# Response of a trap-limited 4H-SiC channel to changes of bias, oxide, tail and temperature

## Question

An n-channel transistor with a dry oxide on the Si face of 4H-SiC is operated in the linear region at $T$ = 200 K and an overdrive $V_{ov}$ = 3 V. Its interface is modelled by an exponential tail of electron traps below the edge $E_c$ of one two-dimensional subband:

$$D(E)=\frac{N_t}{kT_t}\exp\frac{E-E_c}{kT_t},\qquad E<E_c .$$

The following parameters are assumed, and all numerical results belong to this model.

| Assumed parameter | Value |
|---|---|
| Total density of tail states $N_t$ | 1.0 × 10¹³ cm⁻² |
| Tail temperature $T_t$ | 600 K |
| Oxide thickness $t_{ox}$ | 50 nm |
| Relative permittivity of the oxide $\varepsilon_{ox}$ | 3.9 |
| Valley degeneracy $g_v$ | 3 |
| In-plane mass $m$ | 0.4 $m_e$ |
| Drift mobility $\mu_d$ | 100 cm²/(V s) |

Predict, first by reasoning and then by calculation, how the free-electron density $n$, the field-effect mobility $\mu_{FE}$ and the transconductance $g_m$ respond to each change. All other listed quantities, including $V_{ov}$ and $\mu_d$, stay fixed.

- **(a)** The overdrive is doubled.
- **(b)** The oxide thickness is doubled.
- **(c)** The density of tail states is halved.
- **(d)** The channel is cooled to 150 K.
- **(e)** The tail is widened to $T_t$ = 800 K at fixed $N_t$.

## Solution

### 1. Premises and transfer law

Trapped electrons are immobile and share one Fermi level $E_F$ with the free electrons. The drain voltage $V_D$ is small enough for the channel to be uniform. With $q$ the elementary charge and $C_{ox}=\varepsilon_{ox}\varepsilon_0/t_{ox}$, the gate induces the sheet density

$$n_s=n+n_t=\frac{C_{ox}V_{ov}}{q},\qquad V_{ov}=V_G-V_0, \tag{1}$$

where $n_t$ is the trapped density. The offset $V_0$ contains the flat-band voltage, the surface potential and the voltage that supports the depletion charge; it is taken as independent of the gate voltage $V_G$.

Define $\gamma=T_t/T$ and $z=\exp[(E_F-E_c)/kT]$. Fermi statistics, with spin included and the substitution $w=\exp[(E-E_c)/kT_t]$ in the tail, give

$$n=N_c\ln(1+z),\qquad N_c=\frac{g_v m kT}{\pi\hbar^2},\qquad n_t=N_t\int_0^1\frac{dw}{1+w^\gamma/z}. \tag{2}$$

For $T_t>T$ the integral converges when its upper limit is moved to infinity, and

$$n_t\simeq N_tB\,z^{1/\gamma},\qquad B(\gamma)=\int_0^\infty\frac{dv}{1+v^\gamma}=\frac{\pi/\gamma}{\sin(\pi/\gamma)}.$$

This step adds less than $N_tz\int_1^\infty w^{-\gamma}dw=N_tz/(\gamma-1)$ to $n_t$. We now require three conditions:

- nondegenerate free electrons, $z\ll1$, so that $n\simeq N_cz$;
- dominant trapping, $f=n/n_s\ll1$, so that $n_t\simeq n_s$;
- a small added piece, $\eta=N_tz/[(\gamma-1)n_s]\ll1$.

Solving $n_s=N_tBz^{1/\gamma}$ for $z$ gives the power law

$$n=N_cz=N_c\left(\frac{C_{ox}V_{ov}}{qBN_t}\right)^{\gamma}\propto V_{ov}^{T_t/T}. \tag{3}$$

A channel of width $W$ and length $L$ carries $I_D=(W/L)\,q\mu_d nV_D$. With $g_m=\partial I_D/\partial V_G$ and constant $\mu_d$,

$$\mu_{FE}\equiv\frac{Lg_m}{WC_{ox}V_D}=\mu_d\frac{dn}{dn_s}=\mu_d\,\gamma\,\frac{n}{n_s}\propto V_{ov}^{T_t/T-1}. \tag{4}$$

Thus $I_D$ responds as $n$ does, and $g_m$ as $C_{ox}\mu_{FE}$.

### 2. Predictions by reasoning

Equation (3) can be read in two steps. The tail has to hold the induced charge, which fixes the depth $\Delta=E_c-E_F$ of the Fermi level. The Boltzmann factor at that depth then fixes the free density:

$$\Delta=kT_t\ln\frac{BN_t}{n_s},\qquad n=N_c\,e^{-\Delta/kT}. \tag{5}$$

Doubling $n_s/N_t$ lifts $E_F$ by $kT_t\ln2$ = 35.8 meV and multiplies $n$ by $2^\gamma$. In the reference state $\gamma=3$.

**(a) Doubled overdrive.** The induced density doubles, so $n$ rises by a factor of 8. The free fraction $n/n_s$ rises by a factor of 4, and so do $\mu_{FE}$ and $g_m$.

**(b) Doubled oxide thickness.** The capacitance and $n_s$ are halved, so $n$ falls to 1/8 and $\mu_{FE}$ to 1/4, although the drift mobility is unchanged. The transconductance contains a further factor $C_{ox}$ and falls to 1/8.

**(c) Halved tail density.** The Fermi level rises as far as in (a), and $n$ rises by a factor of 8. Here $n_s$ is unchanged, so $\mu_{FE}$ and $g_m$ also rise by a factor of 8.

**(d) Cooling.** The exponent becomes $\gamma=4$. In Eq. (5) the depth $\Delta$ depends on $T$ through $B$, which decreases by the factor $B(4)/B(3)=\sqrt{27/32}$. This lifts the Fermi level, while the steeper Boltzmann factor works the other way. With $z_0$ the reference value of $z$, the two effects combine to

$$\rho\equiv\frac{z}{z_0}=\left(\frac{32}{27}\right)^2z_0^{1/3}. \tag{6}$$

For $z_0\ll1$ the Boltzmann factor prevails and $\rho<1$. Since $N_c\propto T$, the density $n$ is multiplied by $3\rho/4$. The product $\gamma N_c$ is independent of $T$, so $\mu_{FE}$ and $g_m$ are multiplied by $\rho$. All three fall.

**(e) Wider tail.** Again $\gamma=4$. At fixed $n_s/N_t$, the value of $z$ depends on the two temperatures through their ratio, so Eq. (6) applies here too. Now $N_c$ is unchanged: $n$ is multiplied by $\rho$, and $\mu_{FE}$ and $g_m$ by $4\rho/3$. The larger prefactor $\gamma$ in Eq. (4) fails to compensate the loss of carriers if $4\rho/3<1$, that is, if $z_0$ < 0.152. Under this condition all three fall.

### 3. Calculation

In the reference state $C_{ox}$ = 69.1 nF/cm², $n_s$ = 1.29 × 10¹² cm⁻², $N_c$ = 8.64 × 10¹² cm⁻² and $B$ = 1.21. Equation (3) gives $z_0$ = 0.00122, which meets the condition found in (e), and Eq. (6) gives $\rho$ = 0.150. Equations (3) to (5) yield:

| Case | $\gamma$ | $\Delta$ (meV) | $n$ (cm⁻²) | $f$ (%) | $\mu_{FE}$ (cm²/(V s)) |
|---|---|---|---|---|---|
| Reference | 3 | 116 | 1.06 × 10¹⁰ | 0.817 | 2.45 |
| (a) | 3 | 79.7 | 8.45 × 10¹⁰ | 3.27 | 9.81 |
| (b) | 3 | 151 | 1.32 × 10⁹ | 0.204 | 0.613 |
| (c) | 3 | 79.7 | 8.45 × 10¹⁰ | 6.54 | 19.6 |
| (d) | 4 | 111 | 1.19 × 10⁹ | 0.0921 | 0.368 |
| (e) | 4 | 148 | 1.59 × 10⁹ | 0.123 | 0.491 |

Over the six states the largest values of $z$, $f$ and $\eta$ are 0.0098, 0.065 and 0.019, each below one tenth.

### 4. Check against the full charge balance

To test the three approximations, solve Eqs. (1) and (2) numerically for $z$. The mobility then follows from $\mu_{FE}=\mu_d\,n'/(n'+n_t')$, where primes denote derivatives with respect to $z$. For the reference state this gives $n$ = 1.05 × 10¹⁰ cm⁻² and $\mu_{FE}$ = 2.41 cm²/(V s). Each ratio below is taken to the reference state of the same method.

| Case | $n$ ratio, power law | $n$ ratio, full | $\mu_{FE}$ ratio, power law | $\mu_{FE}$ ratio, full |
|---|---|---|---|---|
| (a) | 8 | 7.74 | 4 | 3.78 |
| (b) | 0.125 | 0.126 | 0.250 | 0.253 |
| (c) | 8 | 7.11 | 8 | 6.59 |
| (d) | 0.113 | 0.114 | 0.150 | 0.152 |
| (e) | 0.150 | 0.151 | 0.200 | 0.203 |

Every predicted sign is confirmed, and each full ratio differs from the prediction by less than one fifth of the predicted value. The largest departure occurs in (c), which has the largest free fraction.

### 5. Telling the changes apart

Equations (3) and (4) give

$$\frac{d\ln I_D}{d\ln V_{ov}}=\frac{g_mV_{ov}}{I_D}=\frac{T_t}{T}.$$

On logarithmic axes, change (a) moves the operating point along one straight line of slope 3. Changes (b) and (c) shift that line down and up without altering its slope. Changes (d) and (e) steepen it to slope 4 while lowering the current at the given overdrive. Their two lines are parallel, and the current in (d) is 3/4 of that in (e), the ratio of the two values of $N_c$.

The figure compares the reference state ($T$ = 200 K, $T_t$ = 600 K) with changes (b) to (e) by plotting $n$, to which $I_D$ is proportional, from Eq. (3) against the overdrive, with all other parameters fixed. The lines for (b) and (c) run parallel to the reference with slope 3, while those for (d) and (e) have slope 4. The full charge balance, drawn for (c), follows the power law at low overdrive and bends below it as the free fraction grows.

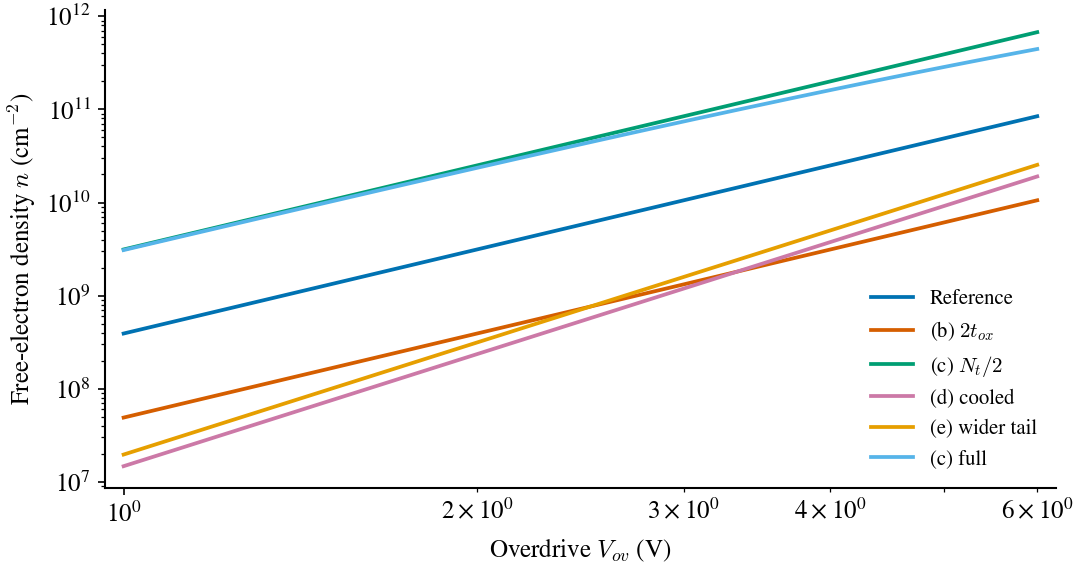

